**Subject: Which 4H-SiC wafer for the 15 MPa furnace step**

Hi Leilani,

Order the 5×10¹⁸ cm⁻³ wafers, not the 1×10¹⁹ ones. The aim is to stop double-layer stacking faults from growing. They trap electrons, which lowers their energy cost, and shear stress $\tau$ can pay the rest.

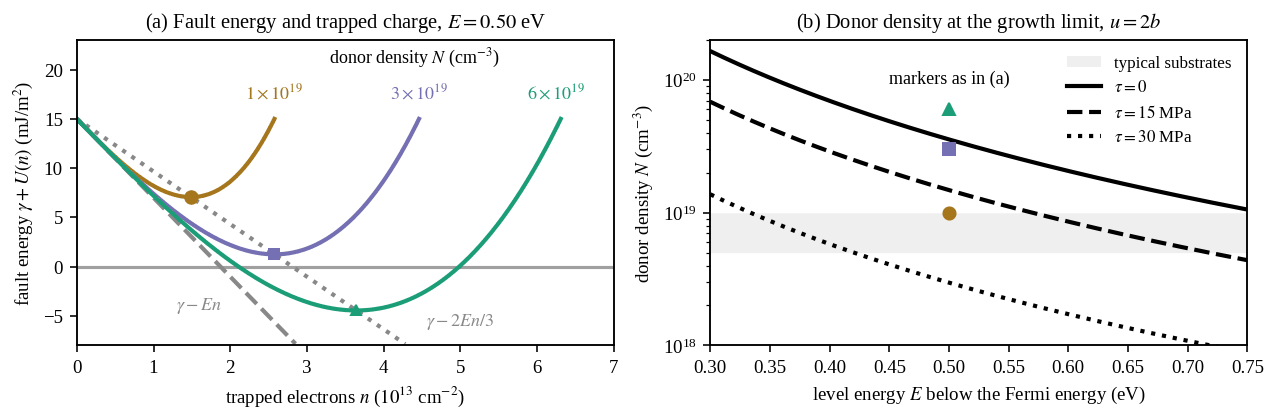

**Why the lower doping**

The circle's height in (a) is the cost left at 1×10¹⁹. Your 15 MPa, acting over the slip $u=2b=0.356$ nm, supplies 5.3 mJ/m². That falls short by less than 2 mJ/m², so this wafer passes, but only just.

In (b), a wafer is safe below the curve for its stress. Follow the dashed one through the grey band: it enters at the deepest trap level $E$ that 1×10¹⁹ tolerates and leaves at the deepest that 5×10¹⁸ tolerates. The lighter doping buys about 0.15 eV, which we need because $E=0.50$ eV is only a rough value.

**Hold the stress**

At 30 MPa the work doubles to 10.7 mJ/m². Check the dotted curve at 0.50 eV: it runs below the whole band, so neither wafer would pass.

These are thin-sheet electrostatic estimates with a rough fault energy, $\gamma=15$ mJ/m². Use them to rank the wafers, then run a test piece before fixing a doping limit.

Best,
Tomasz